# Equivalent constant voltage of a breakdown mission profile

A gate dielectric spends the fraction $f_i$ of its operating time at voltage $V_i$. If breakdown damage adds as time over scale life, and scale life varies as $V^{-n}$, the profile ages the dielectric like the constant voltage

$$V_{\rm eff}=\Big(\sum_i f_i V_i^{\,n}\Big)^{1/n}.$$

The derivation obtains the addition of damage from a trap-density model, then the equivalent voltage, then the condition for a rare high-voltage state to dominate.

## 1. Conventions and premises

- $V>0$ is the magnitude of the gate voltage. $t$ is operating time, counted from the fresh state.
- A device is one dielectric area that fails at its first breakdown. All devices have the same area, and temperature and polarity are the same in all states of the profile.
- $\ln$ is the natural logarithm.

**P1, trap growth.** The trap density $q$ starts at zero and is the same function of time in all devices. At constant voltage

$$q(t)=q_0\left(\frac{t}{\eta(V)}\right)^{\alpha},\qquad \alpha>0,$$

with $\alpha$ independent of voltage. Thus $\eta(V)$ is the time at which $q$ reaches $q_0$.

**P2, memory.** Further growth of $q$ depends on the present $q$ and on the voltage applied from now on. The earlier voltages enter through the present $q$ alone.

**P3, breakdown.** Each device breaks down when $q$ reaches its own critical density $q_c$. Over the population

$$\Pr(q_c\le q)=1-\exp\!\left[-\left(\frac{q}{q_0}\right)^{m}\right],\qquad m>0,$$

with $m$ and $q_0$ independent of voltage.

**P4, voltage law.** Over all voltages considered,

$$\eta(V)=\eta_0\left(\frac{V}{V_0}\right)^{-n},\qquad n>0,$$

where $\eta_0$ is the value at the reference voltage $V_0$, and $n$ is constant.

**P5, profile.** The voltage is piecewise constant and repeats with period $P$. In each period the time $f_iP$ is spent at $V_i$, with $f_i>0$ and $\sum_i f_i=1$. The number of states is finite.

## 2. Scale life at constant voltage

The fraction of devices broken down by time $t$ is the fraction with $q_c\le q(t)$. Inserting P1 into P3 gives

$$F(t)=1-\exp\!\left[-\left(\frac{t}{\eta(V)}\right)^{\beta}\right],\qquad \beta=\alpha m .$$

This is a Weibull distribution with shape $\beta$. At $t=\eta(V)$ the exponent is $-1$, so $F=1-1/e$. Hence $\eta(V)$ is the Weibull scale life, and $\beta$ does not depend on voltage.

## 3. Damage adds as time over scale life

Let the device spend successive times $t_1,t_2,\dots$ at voltages $V_1,V_2,\dots$, with $\eta_k=\eta(V_k)$. In this section the index counts intervals in order of time. Define

$$D_k=\sum_{j=1}^{k}\frac{t_j}{\eta_j}.$$

**Claim.** After interval $k$ the trap density is $q=q_0D_k^{\alpha}$.

*First interval.* P1 gives $q=q_0(t_1/\eta_1)^\alpha=q_0D_1^\alpha$.

*Next interval.* Suppose the claim holds after interval $k$. A fresh device held at $V_{k+1}$ would reach the same density at a time $\tau$ that satisfies

$$q_0\left(\frac{\tau}{\eta_{k+1}}\right)^{\alpha}=q_0D_k^{\alpha}
\quad\Longrightarrow\quad \tau=\eta_{k+1}D_k .$$

The solution is unique because $q$ rises strictly with time at constant voltage. By P2 the real device continues along the growth curve of this fresh device, starting at $\tau$. After a further time $t_{k+1}$,

$$q=q_0\left(\frac{\tau+t_{k+1}}{\eta_{k+1}}\right)^{\alpha}
=q_0\left(D_k+\frac{t_{k+1}}{\eta_{k+1}}\right)^{\alpha}
=q_0D_{k+1}^{\alpha}.$$

The claim follows by induction. The same argument with a shorter last interval gives the density at any intermediate time. So with $D(t)$ the running sum of time over scale life,

$$q(t)=q_0D(t)^\alpha,\qquad F(t)=1-\exp\!\left[-D(t)^{\beta}\right].$$

Two consequences:

- The damage $D$ is linear in the time spent at each voltage, although $q$ is not linear in time for $\alpha\ne1$.
- A sum does not depend on the order of its terms. Once all intervals are complete, their order has no effect on $F$.

## 4. Average damage rate of the profile

From here on the index $i$ labels the states of the profile. One period adds the damage

$$\sum_i\frac{f_iP}{\eta(V_i)} .$$

Define the profile scale life $\eta_p$ by

$$\frac{1}{\eta_p}=\sum_i\frac{f_i}{\eta(V_i)} .$$

After $N$ whole periods, $t=NP$ and

$$D(NP)=\frac{NP}{\eta_p}.$$

The scale lives therefore combine as a weighted harmonic mean: rates are averaged, not lives.

**Between whole periods.** The functions $D(t)$ and $t/\eta_p$ both rise strictly with time, and they agree at $t=0,P,2P,\dots$. They therefore reach any given damage level within the same period, and the two times differ by at most $P$. Replacing the profile by its average rate shifts the time to any chosen failure fraction by at most one period.

## 5. The equivalent constant voltage

Call a constant voltage $V_{\rm eff}$ equivalent to the profile if it gives the same $F$ after every whole number of periods. Since $F$ rises strictly with $D$, the damages must be equal:

$$\frac{NP}{\eta(V_{\rm eff})}=\frac{NP}{\eta_p}
\quad\Longleftrightarrow\quad
\frac{1}{\eta(V_{\rm eff})}=\sum_i\frac{f_i}{\eta(V_i)} .$$

Insert P4 on both sides:

$$\frac{1}{\eta_0}\left(\frac{V_{\rm eff}}{V_0}\right)^{n}
=\frac{1}{\eta_0}\sum_i f_i\left(\frac{V_i}{V_0}\right)^{n}.$$

The factor $\eta_0^{-1}V_0^{-n}$ is common to all terms and cancels. Because $V^n$ rises strictly for $V>0$ and $n>0$, there is one positive solution:

$$\boxed{V_{\rm eff}=\Big(\sum_i f_iV_i^{\,n}\Big)^{1/n}}$$

The parameters $\eta_0$, $V_0$, $\alpha$, $m$ and $P$ have dropped out. The equivalent voltage depends on the time fractions, the voltages and the exponent $n$.

**Same voltage for every failure fraction.** At constant $V_{\rm eff}$ the time to a failure fraction $p$, with $0<p<1$, is

$$t_p=\eta_p\left[-\ln(1-p)\right]^{1/\beta}.$$

The fraction $p$ enters through a factor that does not contain the profile. One $V_{\rm eff}$ thus serves early failures and the scale life alike. This rests on the voltage-independent $\beta$ of Section 2.

**Grouping states.** Let a group $A$ of states have total fraction $f_A=\sum_{i\in A}f_i$. Define its own equivalent voltage by

$$V_A^{\,n}=\frac{1}{f_A}\sum_{i\in A}f_iV_i^{\,n}.$$

Then $f_AV_A^{\,n}$ equals the group's contribution to the full sum. The group can be replaced by one state $(f_A,V_A)$ without changing $V_{\rm eff}$.

## 6. Damage shares

The share of state $i$ in the damage of a period is

$$s_i=\frac{f_i/\eta(V_i)}{1/\eta_p}
=\frac{f_iV_i^{\,n}}{\sum_jf_jV_j^{\,n}}
=f_i\left(\frac{V_i}{V_{\rm eff}}\right)^{n},\qquad \sum_is_i=1 .$$

The ratio $s_i/f_i=(V_i/V_{\rm eff})^n$ compares damage share with time share. A state takes more than its time share of the damage if and only if $V_i>V_{\rm eff}$.

The shares are also the voltage sensitivities. From $\ln(V_{\rm eff}/V_0)=\frac1n\ln\sum_jf_j(V_j/V_0)^n$, at fixed fractions and exponent,

$$\frac{\partial\ln V_{\rm eff}}{\partial\ln V_i}
=\frac1n\,\frac{n f_iV_i^{\,n}}{\sum_jf_jV_j^{\,n}}=s_i .$$

Since $\eta_p\propto V_{\rm eff}^{-n}$, the profile life obeys

$$\frac{\partial\ln\eta_p}{\partial\ln V_i}=-n\,s_i .$$

A state with a large damage share controls the life through its voltage, even if its time share is small.

## 7. Bounds and the role of the exponent

**Bounds.** $V_{\rm eff}^{\,n}$ is a weighted mean of the $V_i^{\,n}$, so $V_{\rm eff}$ lies between the lowest and the highest voltage. Let $V_{\max}$ be the highest voltage and $f_{\max}$ the time fraction spent there. Keeping that term alone gives a lower bound:

$$f_{\max}^{1/n}\,V_{\max}\le V_{\rm eff}\le V_{\max}.$$

For fixed $f_{\max}>0$, $f_{\max}^{1/n}\to1$ as $n\to\infty$. Hence $V_{\rm eff}\to V_{\max}$, however small the fraction.

**Growth with $n$.** Write $x_i=V_i/V_0$ and $S=\sum_if_ix_i^{\,n}$. Then

$$\frac{d}{dn}\ln\frac{V_{\rm eff}}{V_0}
=\frac{d}{dn}\left(\frac{\ln S}{n}\right)
=\frac1n\sum_is_i\ln x_i-\frac{\ln S}{n^2}.$$

From $s_i=f_ix_i^{\,n}/S$ follows $\ln(s_i/f_i)=n\ln x_i-\ln S$. Multiplying by $s_i$, summing and dividing by $n^2$ gives

$$\frac{d\ln (V_{\rm eff}/V_0)}{dn}=\frac1{n^2}\sum_is_i\ln\frac{s_i}{f_i}.$$

The inequality $\ln y\le y-1$ with $y=f_i/s_i$ yields

$$\sum_is_i\ln\frac{s_i}{f_i}\ge\sum_is_i\left(1-\frac{f_i}{s_i}\right)=1-1=0 .$$

Equality requires $s_i=f_i$ for all $i$, that is, equal voltages. For unequal voltages $V_{\rm eff}$ rises strictly with $n$.

**Comparison with the mean voltage.** At $n=1$ the formula gives the time average $\bar V=\sum_if_iV_i$. Hence $V_{\rm eff}\ge\bar V$ for $n\ge1$. A projection made at $\bar V$ overstates the scale life by the factor

$$\frac{\eta(\bar V)}{\eta_p}=\left(\frac{V_{\rm eff}}{\bar V}\right)^{n}\ge1 .$$

## 8. When a rare high-voltage state dominates

Take two states: fraction $f$ at $V_h$ and fraction $1-f$ at $V_l$, with $r=V_h/V_l>1$. Dividing numerator and denominator of the share by $V_l^{\,n}$ gives

$$s_h=\frac{f\,r^n}{1-f+f\,r^n}.$$

The high state dominates, $s_h>\tfrac12$, if and only if

$$f\,r^n>1-f .$$

This condition can be solved for each quantity in turn:

$$f>f^*=\frac{1}{1+r^n},\qquad
n>n^*=\frac{\ln[(1-f)/f]}{\ln r},\qquad
V_h>V_h^*=V_l\left(\frac{1-f}{f}\right)^{1/n}.$$

For $f<\tfrac12$ both $n^*$ and $\ln(V_h^*/V_l)$ are positive, so dominance needs a sufficient exponent or voltage step. The critical fraction $f^*$ tends to zero as $r^n$ grows. Rare high-voltage states can therefore dominate the damage.

The identity $s_h=f(V_h/V_{\rm eff})^n$ can be rearranged to

$$V_{\rm eff}=V_h\left(\frac{f}{s_h}\right)^{1/n}.$$

As $s_h\to1$ at fixed $f$ and $n$, the ratio of $V_{\rm eff}$ to $V_hf^{1/n}$ tends to 1, and the low state drops out of the result.

## 9. Projection from a stress test

Let a test at constant stress voltage $V_s$ give the scale life $\eta_s=\eta(V_s)$, with the same device area and temperature as in the profile. Dividing P4 at $V_{\rm eff}$ by P4 at $V_s$ gives

$$\eta_p=\eta_s\left(\frac{V_s}{V_{\rm eff}}\right)^{n}.$$

The exponent acts twice: in the voltage ratio's power and inside $V_{\rm eff}$. To collect both effects, write

$$\ln\frac{\eta_p}{\eta_s}=n\ln\frac{V_s}{V_0}-\ln S .$$

At fixed $V_s$ and $\eta_s$, using $dS/dn=\sum_if_ix_i^{\,n}\ln x_i=S\sum_is_i\ln x_i$,

$$\frac{d\ln\eta_p}{dn}=\ln\frac{V_s}{V_0}-\sum_is_i\ln\frac{V_i}{V_0}
=\sum_is_i\ln\frac{V_s}{V_i}.$$

If $V_s$ exceeds all profile voltages, every term is positive. An exponent that is too large then overstates the projected life.

## 10. Illustration: a server core with turbo

A model server core spends 2 % of its operating time in turbo at 1.2 V and the rest at 0.9 V. The voltage exponent is assumed to be $n=$ 40. The gate dielectric of the whole core counts as one device, at the same temperature in both states.

**Equivalent voltage.** With $f_h=f$ and $f_l=1-f$,

$$V_{\rm eff}=\left[fV_h^{\,n}+(1-f)V_l^{\,n}\right]^{1/n},$$

which gives $V_{\rm eff}=$ 1.088 V. The time-averaged voltage is 0.906 V.

| State | Voltage (V) | Time share (%) | Damage share (%) |
|---|---|---|---|
| Turbo | 1.2 | 2 | 99.95 |
| Base | 0.9 | 98 | 0.0493 |

The turbo state dominates. The three equivalent thresholds, each with the other quantities held at their stated values, are:

- critical turbo fraction $f^*=$ 1.01 × 10⁻⁵;
- critical exponent $n^*=$ 13.5;
- critical turbo voltage $V_h^*=$ 0.992 V.

The actual fraction, exponent and turbo voltage all exceed these thresholds. Keeping the turbo term alone gives $V_hf^{1/n}$, which is lower than $V_{\rm eff}$ by 0.0134 mV.

The equivalent voltage $V_{\rm eff}$ is plotted against the turbo time share $f$, together with the turbo term alone and the time-averaged voltage, for $V_h=$ 1.2 V, $V_l=$ 0.9 V and $n=$ 40. Well below $f^*$ it stays close to the base voltage, and well above $f^*$ it follows $V_hf^{1/n}$. The time average remains near the base voltage until turbo takes up a sizeable part of the operating time.

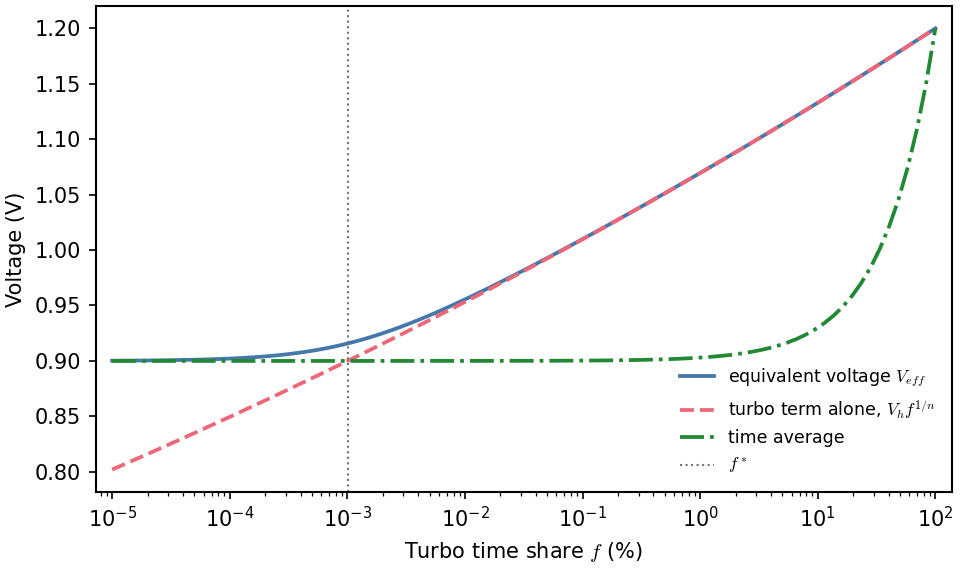

**Life ratios.** Relative to continuous turbo, the profile lengthens the scale life by the factor $(V_h/V_{\rm eff})^n=$ 50.0. Relative to continuous base operation, it shortens the scale life by the factor $(V_{\rm eff}/V_l)^n=$ 1990. A projection at the time-averaged voltage would overstate the scale life by the factor 1530.

**Projection.** Assume a stress test of the same device area at 1.6 V with a scale life of 1000 s. The projected scale life is

$$\eta_p=\eta_s\left(\frac{V_s}{V_{\rm eff}}\right)^n,$$

or 4.97 × 10⁹ s. Raising the assumed exponent by 1, with the stress result fixed and $V_{\rm eff}$ recalculated, multiplies this life by 1.33. These values belong to the model core with its assumed exponent and stress life. Its equivalent constant voltage is 1.088 V.